# Time lag and steady leakage of a back-side seal

**Student:** A wafer of phosphorus-doped silicon carries an oxide seal on its back. Either the oxide blocks phosphorus or it doesn't. Why does it need a formula with a time in it?

**Lecturer:** Because a seal with a finite diffusivity does two things: it delays the phosphorus and then sets its rate of escape. Let us fix the premises first.

- The seal fills $0<x<d$. Its inner face $x=0$ touches the silicon, and its outer face $x=d$ touches the gas.
- The phosphorus concentration $C(x,t)$ obeys Fick's laws with a constant diffusivity $D$.
- The seal is empty at $t=0$. From then on $C(0,t)=C_i$ and $C(d,t)=0$.
- $C_i$ is the concentration in the oxide at the inner face, not the concentration in the silicon.
- Flux is positive towards the gas. $J(t)$ is the flux through the outer face, and the emitted dose $Q(t)=\int_0^t J\,dt'$ counts atoms per unit area of the back.

## Problem 1: the steady leakage

*Find the steady profile, the steady flux and the number of atoms per area that the seal then holds.*

**Solution.** In the steady state $\partial C/\partial t=0$, so $D\,\partial^2C/\partial x^2=0$ and the profile is a straight line. The two face values fix it:

$$C_s(x)=C_i\left(1-\frac{x}{d}\right).$$

Fick's first law gives the steady leakage

$$J_s=-D\frac{dC_s}{dx}=\frac{DC_i}{d},$$

and the seal holds

$$N_s=\int_0^d C_s\,dx=\frac{C_id}{2}.$$

**Student:** Then I multiply $J_s$ by the process time and have the dose.

**Lecturer:** That product assumes that the steady profile is there from the first moment. Our seal starts empty, so we need the dose that is missing from $J_st$.

## Problem 2: the missing dose from one balance

*Express $Q(t)$ through the profile inside the seal, without solving for the profile. Then find the straight line that $Q$ approaches if the profile approaches $C_s$.*

**Solution.** Multiply Fick's second law by $x$ and integrate over the seal. With $M(t)=\int_0^d x\,C(x,t)\,dx$, integration by parts gives for $t>0$

$$\frac{dM}{dt}=D\int_0^d x\,\frac{\partial^2C}{\partial x^2}\,dx
=D\left[x\frac{\partial C}{\partial x}-C\right]_0^d .$$

At the outer face $C=0$ and $D\,\partial C/\partial x=-J$. At the inner face the factor $x$ vanishes and $C=C_i$. Hence

$$\frac{dM}{dt}=-d\,J(t)+DC_i .$$

Solve for $J$ and integrate from $0$ to $t$. The seal starts empty, so $M(0)=0$ and

$$Q(t)=J_st-\frac{1}{d}\int_0^d x\,C(x,t)\,dx .$$

If $C\to C_s$, the last integral tends to

$$\int_0^d x\,C_i\left(1-\frac{x}{d}\right)dx=C_i\left(\frac{d^2}{2}-\frac{d^2}{3}\right)=\frac{C_id^2}{6}.$$

The dose therefore approaches the line

$$Q_\infty(t)=J_st-\frac{C_id}{6}=\frac{DC_i}{d}\left(t-\frac{d^2}{6D}\right).$$

This line cuts the time axis at the time lag

$$t_L=\frac{d^2}{6D}.$$

**Student:** Why multiply by $x$? It looks like a trick chosen to get the answer.

**Lecturer:** The weight has two properties that we need. Its second derivative is zero, so no integral over $C$ survives on the right. It vanishes at $x=0$, so the unknown flux through the inner face drops out. What remains is the flux that we want and the face value that we know.

**Student:** You wrote "if the profile approaches $C_s$". You haven't shown that it does.

**Lecturer:** Correct. That is the next problem, and it will also tell us how fast the dose approaches the line.

## Problem 3: the approach to the line

*Solve for $C(x,t)$. Find $Q(t)$ at any time and bound its distance from $Q_\infty(t)$.*

**Solution.** Write $C=C_s+w$. The deviation $w$ obeys the diffusion equation, vanishes at both faces and starts from $w(x,0)=-C_i(1-x/d)$. The functions $\sin(n\pi x/d)$ vanish at both faces, and each decays with the factor

$$E_n(t)=\exp\left(-\frac{n^2\pi^2Dt}{d^2}\right),\qquad n=1,2,3,\dots$$

The Fourier sine coefficients of the initial deviation are

$$b_n=-\frac{2C_i}{d}\int_0^d\left(1-\frac{x}{d}\right)\sin\frac{n\pi x}{d}\,dx=-\frac{2C_i}{n\pi}.$$

The profile is thus

$$C(x,t)=C_i\left(1-\frac{x}{d}\right)-\frac{2C_i}{\pi}\sum_{n=1}^{\infty}\frac{1}{n}\sin\frac{n\pi x}{d}\,E_n(t).$$

Every $E_n$ tends to zero, and for $t>0$ the sum is bounded by $\sum_n E_n$, which also tends to zero. This proves $C\to C_s$, the condition left open in Problem 2.

For the dose, insert the profile into the balance of Problem 2. For $t>0$ the series converges uniformly in $x$, so it may be integrated term by term with

$$\int_0^d x\sin\frac{n\pi x}{d}\,dx=-\frac{(-1)^nd^2}{n\pi}.$$

The result is

$$Q(t)=J_s\left(t-t_L\right)+\frac{2C_id}{\pi^2}\sum_{n=1}^{\infty}\frac{(-1)^{n+1}}{n^2}E_n(t).$$

The terms of this sum alternate in sign, fall in size, and begin with a positive one. By Leibniz's criterion the sum lies between zero and its first term:

$$0<Q(t)-Q_\infty(t)<\frac{2C_id}{\pi^2}\exp\left(-\frac{\pi^2Dt}{d^2}\right).$$

**Student:** Check the start. At $t=0$ nothing has come out, but your line stands at $-C_id/6$.

**Lecturer:** At $t=0$ every $E_n$ equals 1, and $\sum_{n\ge1}(-1)^{n+1}/n^2=\pi^2/12$. The sum then contributes $(2C_id/\pi^2)(\pi^2/12)=C_id/6$, which cancels the offset of the line. So $Q(0)=0$.

**Student:** So until $t_L$ the back is tight, and after $t_L$ it leaks at $J_s$?

**Lecturer:** Test that against the formulas. Differentiate the profile at $x=d$, where $\cos n\pi=(-1)^n$:

$$J(t)=J_s\left[1+2\sum_{n=1}^{\infty}(-1)^nE_n(t)\right].$$

At $t=t_L$ the exponent of $E_n$ is $-n^2\pi^2/6$, whatever the thickness and diffusivity. The flux has then reached 0.617 of $J_s$, and the emitted dose is 0.0390 of $C_id$. The lag is the intercept of the late line. It is not a period of perfect tightness.

## Problem 4: why the lag is not the filling time

**Student:** I have another objection. The steady seal holds $C_id/2$. Filling it at the rate $J_s$ takes $d^2/(2D)$. Your lag is a third of that. Where is the rest?

**Lecturer:** Your estimate feeds the seal at the rate $J_s$. Let us calculate what really enters.

*Find the late-time form of the dose $Q_{\rm in}(t)$ that enters through the inner face, and account for the atoms held in the seal.*

**Solution.** Use the weight $d-x$, which vanishes at the outer face. With $J_{\rm in}=-D\,\partial C/\partial x$ at $x=0$,

$$\frac{d}{dt}\int_0^d(d-x)\,C\,dx=D\left[(d-x)\frac{\partial C}{\partial x}+C\right]_0^d=d\,J_{\rm in}-DC_i .$$

Integrate in time from the empty seal:

$$Q_{\rm in}(t)=J_st+\frac{1}{d}\int_0^d(d-x)\,C(x,t)\,dx .$$

For $C\to C_s$ the last term tends to $C_id/3$, and so

$$Q_{\rm in}(t)\to J_s\left(t+\frac{d^2}{3D}\right).$$

The entering dose runs ahead of $J_st$ by $C_id/3$, and the emitted dose stays behind it by $C_id/6$. The difference is

$$\frac{C_id}{3}+\frac{C_id}{6}=\frac{C_id}{2}=N_s,$$

which is the content of the steady seal.

**Student:** So two thirds of the filling is paid for by extra intake, and one third by missing output.

**Lecturer:** Yes. The missing output alone sets the lag, and $C_id/6$ divided by $J_s$ is $d^2/(6D)$.

## Problem 5: does the seal limit the leakage at every moment?

**Student:** You have shown that the flux ends at $J_s$. Could it overshoot on the way? And the silicon loses phosphorus, so $C_i$ could sink. Then your boundary condition is gone.

**Lecturer:** Both questions yield to the comparison principle for the diffusion equation. Take two bounded solutions with the same $D$. If one is at least as large as the other at the start and on both faces at all later times, then it is at least as large everywhere in the seal.

*Show that $0\le J(t)\le J_s$ and that $J$ never falls. Then show what happens to the dose if the inner concentration is a function $c(t)$ with $0\le c(t)\le C_i$.*

**Solution.** *Bounds.* The zero solution, our solution $C$ and the steady profile $C_s$ are ordered at the start, because $0\le0\le C_s$. They are also ordered on both faces. Hence $0\le C\le C_s$ throughout the seal. All three vanish at $x=d$. Of two profiles that meet at zero there, the higher one falls at least as steeply towards the face, so its outward flux is at least as large. This gives

$$0\le J(t)\le J_s .$$

*No fall.* Let $a>0$ and compare $C(x,t+a)$ with $C(x,t)$. Both have the same face values. At $t=0$ the first is $C(x,a)\ge0$ and the second is zero. So $C(x,t+a)\ge C(x,t)$, and by the same argument at the outer face $J(t+a)\ge J(t)$.

*Sinking supply.* Let $\tilde C$ be the solution for an empty seal with $\tilde C(0,t)=c(t)\le C_i$ and $\tilde C(d,t)=0$. Comparison gives $\tilde C\le C$, and at the outer face $\tilde J\le J$. Integration over time yields

$$\tilde Q(t)\le Q(t).$$

**Student:** So if the silicon runs down, your $Q(t)$ becomes an upper bound.

**Lecturer:** Yes, with $C_i$ taken as the highest value that the inner concentration has during the run. The same result justifies the word "limit": the flux through the outer face climbs towards $J_s$ and at no time exceeds it.

## Problem 6: the seal in an epitaxy run

**Student:** Now give me numbers. My seal is 800 nm of SiO$_2$ on silicon with 10¹⁹ phosphorus atoms per cm$^3$, and the reactor runs at 1120 °C.

**Lecturer:** Two parameters are missing, so we treat a model seal. I assume $D=$ 3 × 10⁻¹³ cm$^2$/s for phosphorus in the oxide at this temperature. I also assume a segregation coefficient $m=$ 10, defined as the concentration in silicon divided by that in the oxide at their common face. The results belong to this model.

*The seal is empty when the wafer reaches temperature, and the gas keeps the outer face at zero concentration. (a) Find the lag and the steady leakage. (b) Find the emitted dose after 1800 s and after 14400 s. (c) The longer run grows a layer 0.01 cm thick on the front, whose area equals that of the back. Bound the mean phosphorus concentration that the back can add to this layer. (d) Repeat the longer run with a seal twice as thick.*

**Solution.** (a) The inner concentration follows from the segregation coefficient:

$$C_i=\frac{C_{\rm Si}}{m},$$

which is 1.00 × 10¹⁸ cm$^{-3}$. The lag $t_L=d^2/(6D)$ is 3560 s. The steady leakage $J_s=DC_i/d$ is 3.75 × 10⁹ cm$^{-2}$ s$^{-1}$.

(b) The line $Q_\infty=J_s(t-t_L)$ and the full series of Problem 3 give these values:

| Time (s) | $J/J_s$ | $J_st$ (cm$^{-2}$) | $Q_\infty$ (cm$^{-2}$) | $Q$ (cm$^{-2}$) |
|---|---|---|---|---|
| 1800 | 0.201 | 6.75 × 10¹² | −6.58 × 10¹² | 3.22 × 10¹¹ |
| 14400 | 0.997 | 5.40 × 10¹³ | 4.07 × 10¹³ | 4.07 × 10¹³ |

**Student:** A negative dose in the first row?

**Lecturer:** The shorter run ends before $t_L$, where the line lies below zero. The line is the late-time form, so the series has to supply the dose there. That dose is 0.0478 of the product $J_st$ that you proposed at the beginning. For the longer run, the bound of Problem 3 places $Q$ above the line by less than a fraction 5.1 × 10⁻⁴ of the line's value. There the short formula serves.

Part (b) sets the line $Q_\infty$ against the full series, and the figure plots both over time together with the product $J_st$, for $d=$ 800 nm, $D=$ 3 × 10⁻¹³ cm$^2$/s and $C_i=$ 1.00 × 10¹⁸ cm$^{-3}$. The dose $Q$ starts out nearly flat, is already above zero where the line cuts the time axis at $t_L$, and then merges with the line. The product $J_st$ runs parallel to the line and stays above the emitted dose.

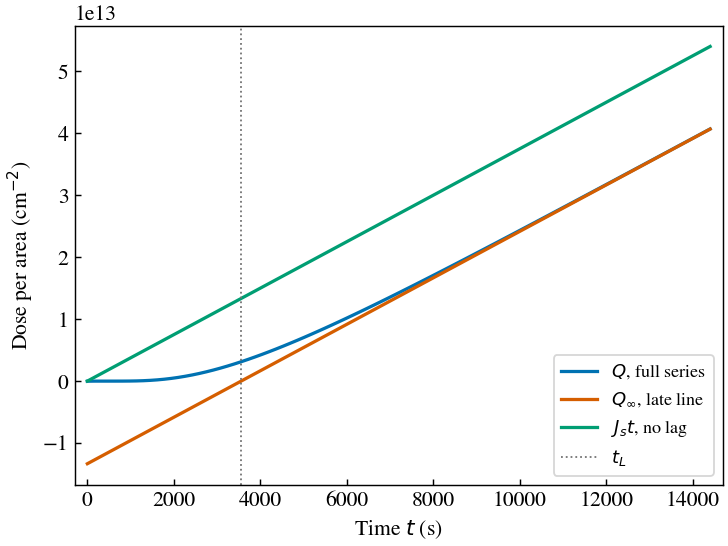

(c) At most every emitted atom enters the layer on the front. With equal areas and layer thickness $h$, the mean added concentration obeys

$$\bar C\le\frac{Q}{h},$$

which is 4.07 × 10¹⁵ cm$^{-3}$ for the longer run.

(d) Doubling $d$ halves $J_s$ and multiplies $t_L$ by 4. The new lag is 1.42 × 10⁴ s, and the series gives a dose of 6.45 × 10¹² cm$^{-2}$ after 14400 s. This is 0.159 of the dose through the original seal.

**Student:** Half the leakage, but less than half the dose.

**Lecturer:** Because the longer lag removes a further part. In the line $Q_\infty=DC_it/d-C_id/6$ the first term falls with thickness and the subtracted one grows.

**Student:** And if your assumed diffusivity is wrong?

**Lecturer:** Then the two results shift in opposite directions. Twice the diffusivity gives half the lag and twice the leakage. Their product does not move:

$$J_st_L=\frac{C_id}{6}.$$

In this model it is 1.33 × 10¹³ cm$^{-2}$. This is the dose by which the late line stays behind $J_st$, and it depends on the inner concentration and the thickness alone.

**Student:** What about the phosphorus that the silicon gives up?

**Lecturer:** Problem 4 gives the late-time intake $J_s(t+2t_L)$. After 14400 s it equals the phosphorus in a silicon layer 80.7 nm thick at the original doping. We held $C_i$ constant while this dose left. If the loss lowers $C_i$, Problem 5 turns the doses in the table, and the bound in (c), into upper bounds for the run. In both cases the emitted dose at late times follows

$$Q(t)\to\frac{DC_i}{d}\left(t-\frac{d^2}{6D}\right)$$

for constant $C_i$, or stays at or below the dose calculated for constant $C_i$ when the supply sinks.